## Symmetry reduction of the defect space for force-constant defects

### 1. Premises and conventions

A finite set of atoms vibrates harmonically, with any atoms outside the set held at rest. The host has a diagonal mass matrix $M_0$ and a real symmetric force-constant matrix $\Phi_0$. Replacing one atom by an impurity changes them to $M_0+\Delta M$ and $\Phi_0+\Delta\Phi$. The following is assumed.

1. $\Delta M$ and $\Delta\Phi$ vanish outside the *defect space* $D$, spanned by the displacements of the impurity (index 0) and its $n$ nearest neighbours. Its dimension is $3(n+1)$.
2. $\Delta M$ is the mass change $\Delta m$ of the impurity site.
3. Host and defective crystal share the point group $S$ of the site. Here $S=O_h$ with $n=6$ (rock-salt structure) or $S=T_d$ with $n=4$ (diamond or zincblende structure).

Displacements vary as $u\,e^{-i\omega t}$, and the host Green function is
$$G(\omega)=(M_0\omega^2-\Phi_0)^{-1},$$
where $\omega$ is not a host frequency.

### 2. Reduction to the defect space

The equation of motion of the defective crystal is
$$(M_0\omega^2-\Phi_0)u=Vu,\qquad V=\Delta\Phi-\omega^2\Delta M .$$
Multiplication by $G$ gives $u=GVu$. Let the columns of $P$ be the orthonormal unit displacements of $D$. Premise 1 then reads $V=PvP^T$ with a matrix $v$ on $D$. With $w=P^Tu$ and $g=P^TGP$, projection onto $D$ yields
$$w=g\,v\,w .$$
Here $w\neq0$, because $w=0$ would give $u=GPvw=0$. Conversely, if $w\ne0$ solves this equation, then $u=GPvw$ satisfies $P^Tu=w$ and $(M_0\omega^2-\Phi_0)u=Pvw=Vu$. Away from the host frequencies, the normal frequencies are therefore the roots of the Lifshitz determinant
$$\det(1-gv)=0. \tag{1}$$
Sylvester's identity $\det(1-GPvP^T)=\det(1-P^TGPv)$ also gives
$$\frac{\det(M\omega^2-\Phi)}{\det(M_0\omega^2-\Phi_0)}=\det(1-gv), \tag{2}$$
with $M=M_0+\Delta M$ and $\Phi=\Phi_0+\Delta\Phi$.

### 3. Factorisation

An operation $s\in S$ permutes the atoms and rotates their displacements. It is represented by an orthogonal matrix $T(s)$ that commutes with $M_0$, $\Phi_0$, $\Delta M$ and $\Delta\Phi$, hence with $G$ and $V$. It maps $D$ onto itself, so $T(s)P=Pt(s)$ and $P^TT(s)=t(s)P^T$. Therefore
$$g\,t=P^TGPt=P^TGTP=P^TTGP=t\,g,$$
and in the same way $vt=tv$.

Let $D$ contain the irreducible representation $\Gamma$, of dimension $d_\Gamma$, $n_\Gamma$ times. Choose an orthonormal basis $|\Gamma r m\rangle$, with $r=1,\dots,n_\Gamma$ numbering the copies and $m=1,\dots,d_\Gamma$ the partners, such that all copies transform by the same matrices. Schur's lemma then gives
$$\langle\Gamma rm|g|\Gamma'r'm'\rangle=\delta_{\Gamma\Gamma'}\delta_{mm'}\,g^\Gamma_{rr'},$$
and likewise for $v$. The matrix $1-gv$ is a direct sum in which each block $1-g^\Gamma v^\Gamma$ occurs $d_\Gamma$ times:
$$\det(1-gv)=\prod_\Gamma\left[\det(1-g^\Gamma v^\Gamma)\right]^{d_\Gamma}. \tag{3}$$

### 4. Content of the defect space

An atom contributes to the trace of $t(s)$ if $s$ leaves it in place, and it then contributes the character of a vector. That character is $1+2\cos\varphi$ for a rotation by $\varphi$, and $-(1+2\cos\varphi)$ for the rotation followed by inversion. Thus
$$\chi(s)=(\text{number of fixed atoms})\times\chi_{\rm vec}(s).$$

The proper rotations of $O_h$ form the group $O$. Its classes are listed below, with $C_2'$ about face diagonals and $C_2$ about cube axes. The group $T_d$ has the same character table if $C_2'$ is read as $\sigma_d$ and $C_4$ as $S_4$.

| | $E$ | $8C_3$ | $6C_2'$ | $6C_4$ | $3C_2$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | −1 | −1 | 1 |
| $E$ | 2 | −1 | 0 | 0 | 2 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | 1 | −1 | −1 |

**Octahedral site.** For each rotation $R$ and its product $iR$ with the inversion, the counts are:

| | $E$ | $C_3$ | $C_2'$ | $C_4$ | $C_2$ |
|---|---|---|---|---|---|
| fixed atoms, $R$ | 7 | 1 | 1 | 3 | 3 |
| $\chi(R)$ | 21 | 0 | −1 | 3 | −3 |
| fixed atoms, $iR$ | 1 | 1 | 3 | 1 | 5 |
| $\chi(iR)$ | −3 | 0 | 3 | −1 | 5 |

The even part of the space has the character $\tfrac12[\chi(R)+\chi(iR)]=(9,0,1,1,1)$. The odd part has $\tfrac12[\chi(R)-\chi(iR)]=(12,0,-2,2,-4)$. Character orthogonality over the 24 rotations, with the class sizes as weights, gives
$$21=A_{1g}+E_g+T_{1g}+T_{2g}+3T_{1u}+T_{2u}. \tag{4}$$

**Tetrahedral site.** The numbers of fixed atoms are $(5,2,3,1,1)$ and the vector characters $(3,0,1,-1,-1)$. Hence $\chi=(15,0,3,-1,-1)$ and
$$15=A_1+E+T_1+3T_2. \tag{5}$$

The largest block is therefore $3\times3$ at both sites.

**Mass change.** The impurity displacement is a vector, which transforms as $T_{1u}$ in $O_h$ and as $T_2$ in $T_d$. Basis vectors of any other representation have zero amplitude on the impurity. By premise 2, $\Delta m$ thus enters the $T_{1u}$ (or $T_2$) block alone.

### 5. Change of the central springs

Let the longitudinal spring between the impurity and each neighbour change by $\delta f$. With the unit vector $\mathbf n_j$ from the impurity to neighbour $j$, the energy changes by
$$\Delta U=\frac{\delta f}{2}\sum_{j=1}^{n}\left[\mathbf n_j\cdot(\mathbf u_j-\mathbf u_0)\right]^2. \tag{6}$$

**Channels reached.** The operations of $S$ permute the $n$ bond extensions. The character of this permutation is the number of fixed neighbours.

- In $O_h$ it is $(6,0,0,2,2)$ for $R$ and $(0,0,2,0,4)$ for $iR$. The even part is $(3,0,1,1,3)$ and the odd part $(3,0,-1,1,-1)$, so the extensions span $A_{1g}+E_g+T_{1u}$.
- In $T_d$ it is $(4,1,2,0,0)$, so they span $A_1+T_2$.

The map from displacements to extensions commutes with $S$. By Schur's lemma it vanishes on every representation that is absent from the extensions. Hence $v^\Gamma=0$ for $T_{1g}$, $T_{2g}$, $T_{2u}$ in $O_h$ and for $E$, $T_1$ in $T_d$. The corresponding factors in (3) equal 1.

**Scalar channels.** Let $s_j=\mathbf n_j\cdot\mathbf u_j$ be the outward displacement of neighbour $j$. Normalised coordinates in $O_h$ are
$$q_A=\frac{1}{\sqrt6}\sum_j s_j,\qquad q_E=\frac12\left(s_{+x}+s_{-x}-s_{+y}-s_{-y}\right),$$
where $q_E$ is one of the two $E_g$ partners. The impurity is at rest in both, so the extensions are the $s_j$ themselves. For a displacement along one normalised coordinate $q$, $\sum_js_j^2=q^2$ and $\Delta U=\tfrac12\delta f\,q^2$. Thus $v^{A_{1g}}=v^{E_g}=\delta f$, and the conditions are
$$1=\delta f\,g^{A_{1g}}(\omega),\qquad 1=\delta f\,g^{E_g}(\omega). \tag{7}$$
In $T_d$ the same argument gives $1=\delta f\,g^{A_1}(\omega)$.

The Green functions in (7) follow from three elements $\mathbf n_j\cdot G_{jk}\cdot\mathbf n_k$: $\alpha$ for $j=k$, $\beta$ for opposite neighbours, and $\gamma$ for neighbours on perpendicular axes. Applying this $6\times6$ matrix to the coordinate vectors gives
$$g^{A_{1g}}=\alpha+\beta+4\gamma,\qquad g^{E_g}=\alpha+\beta-2\gamma. \tag{8}$$

The direction of the shift follows from the host modes $\phi_\nu$, normalised by $\phi_\nu^TM_0\phi_\nu=1$. For a unit vector $e$ along the coordinate,
$$g=\sum_\nu\frac{(e^T\phi_\nu)^2}{\omega^2-\omega_\nu^2},\qquad \frac{dg}{d\omega^2}=-\sum_\nu\frac{(e^T\phi_\nu)^2}{(\omega^2-\omega_\nu^2)^2}<0 .$$
Differentiating $1/\delta f=g$ gives $d\omega^2/d(\delta f)=-\left[\delta f^2\,dg/d\omega^2\right]^{-1}>0$. A root of (7) therefore moves up in frequency when the spring stiffens.

**Vector channel.** Take the partner that transforms as $x$. The $O_h$ basis consists of the impurity displacement $x_0$ and
$$q_2=\frac{x_{+x}+x_{-x}}{\sqrt2},\qquad q_3=\frac{x_{+y}+x_{-y}+x_{+z}+x_{-z}}{2}.$$
The bonds along $y$ and $z$ are not extended to first order by these displacements. The two bonds along $x$ contribute
$$2\left(\frac{q_2}{\sqrt2}-x_0\right)^2=\left(q_2-\sqrt2\,x_0\right)^2 .$$
With $a=(\sqrt2,-1,0)^T$ and $e_1=(1,0,0)^T$, this gives
$$v^{T_{1u}}=\delta f\,aa^T-\omega^2\Delta m\,e_1e_1^T. \tag{9}$$
In $T_d$ the longitudinal coordinate is $q=\tfrac12\sum_j\sigma_js_j$, where $\sigma_j$ is the sign of $n_{jx}=\sigma_j/\sqrt3$. The four bonds then contribute $4(q/2-x_0/\sqrt3)^2=(q-2x_0/\sqrt3)^2$. Equation (9) holds for $T_2$ with $a=(2/\sqrt3,-1,0)^T$, the third basis vector being the remaining transverse coordinate.

Write $v=W\Delta W^T$ with $W=(a,e_1)$ and $\Delta=\mathrm{diag}(\delta f,-\omega^2\Delta m)$. Sylvester's identity reduces the $3\times3$ determinant to a $2\times2$ one. With $g_{aa}=a^Tga$, $g_{1a}=e_1^Tga$ and $g_{11}=e_1^Tge_1$,
$$\det(1-gv)^{T_{1u}}=(1-\delta f\,g_{aa})(1+\omega^2\Delta m\,g_{11})+\delta f\,\omega^2\Delta m\,g_{1a}^2. \tag{10}$$
This expression is linear in $\delta f$. A known frequency and mass change thus determine the spring change, provided that the denominator is nonzero:
$$\delta f=\frac{1+\omega^2\Delta m\,g_{11}}{g_{aa}(1+\omega^2\Delta m\,g_{11})-\omega^2\Delta m\,g_{1a}^2}. \tag{11}$$

### 6. Illustration: a heavy impurity in a model nitride

The host is a model metal nitride with an assumed rock-salt arrangement. The metal atoms have the mass of titanium, 47.867 amu, and the others that of nitrogen, 14.007 amu. An impurity with the mass of tantalum, 180.948 amu, replaces one metal atom. A made-up reading places a threefold $T_{1u}$ mode at 100 cm$^{-1}$.

Central springs join nearest neighbours, with an assumed constant $f=$ 100 N/m, and second neighbours, with an assumed constant $f_2=$ 20 N/m. The $3\times3\times3$ block of atoms centred on the impurity moves, and its surroundings are assumed to stay at rest. This arrangement keeps the full group $O_h$. A spring $k$ along $\mathbf n$ between two moving atoms contributes $-k\,\mathbf n\mathbf n^T$ to the off-diagonal force constants. Summing $k\,\mathbf n\mathbf n^T$ over the 6 nearest and 12 second neighbours, including those at rest, gives the diagonal block $(2f+4f_2)\mathbf 1$ for each atom.

Measure masses in units of the titanium mass $m_{\rm Ti}$ and force constants in units of $f$. The squared frequency becomes
$$\lambda=\frac{m_{\rm Ti}\,\omega^2}{f}=\text{0.2820}.$$
Inverting $\lambda M_0-\Phi_0$ for the block gives the following elements, in units of $1/f$. Here $G_{00}$ joins the $x$ displacement of the impurity site to itself, and $G_{0+}$ joins it to the $x$ displacement of the neighbour at $+x$.

| element | value |
|---|---|
| $\alpha$ | −0.4599 |
| $\beta$ | 0.08815 |
| $\gamma$ | 0.01274 |
| $G_{00}$ | −0.6002 |
| $G_{0+}$ | −0.2285 |

In the basis of (9), $g_{11}=G_{00}$, $g_{12}=\sqrt2\,G_{0+}$ and $g_{22}=\alpha-\beta$, because $\beta$ contains the opposite outward directions. Hence
$$g_{aa}=2G_{00}-4G_{0+}+\alpha-\beta,\qquad g_{1a}=\sqrt2\,(G_{00}-G_{0+}).$$

With $\delta f=0$, the condition $1+\omega^2\Delta m\,g_{11}=0$ puts the lowest mode at 134 cm$^{-1}$, above the reading. The mass change alone therefore does not reproduce the reading in this model. Equation (11) gives
$$\delta f=\text{−80.4}\ \text{N/m},\qquad f+\delta f=\text{19.6}\ \text{N/m}.$$

The spring $f+\delta f$ required by (11) rises with the frequency of the $T_{1u}$ mode and reaches the host value at 134 cm$^{-1}$, where the mass change alone suffices. The reading lies well below this crossing and so calls for a much softer spring. The plot shows $f+\delta f$ against the mode frequency, with the impurity mass fixed at 180.948 amu and the host springs at $f=$ 100 N/m and $f_2=$ 20 N/m.

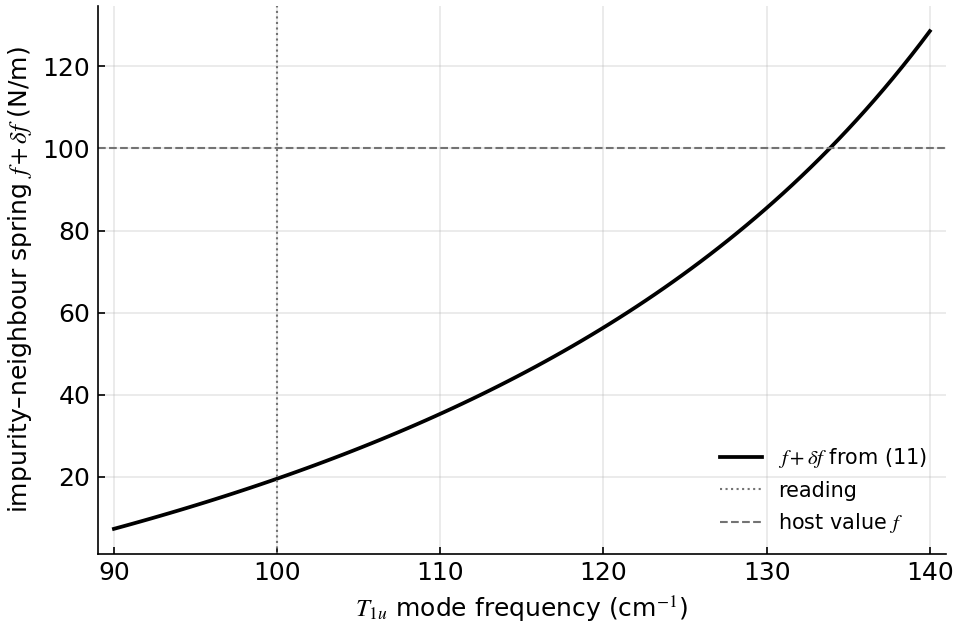

Diagonalising the whole block with this spring change returns the reading as its lowest frequency, with threefold degeneracy. It lies below the lowest frequency of the unperturbed block, 221 cm$^{-1}$.

At the same frequency and spring change, (8) gives $1-\delta f\,g^{A_{1g}}=$ 0.742 and $1-\delta f\,g^{E_g}=$ 0.681. Both are nonzero, so neither scalar channel has a mode at the reading. Within the model, the low-frequency mode belongs to $T_{1u}$ and corresponds to a nearest-neighbour spring reduced to 19.6 percent of its host value.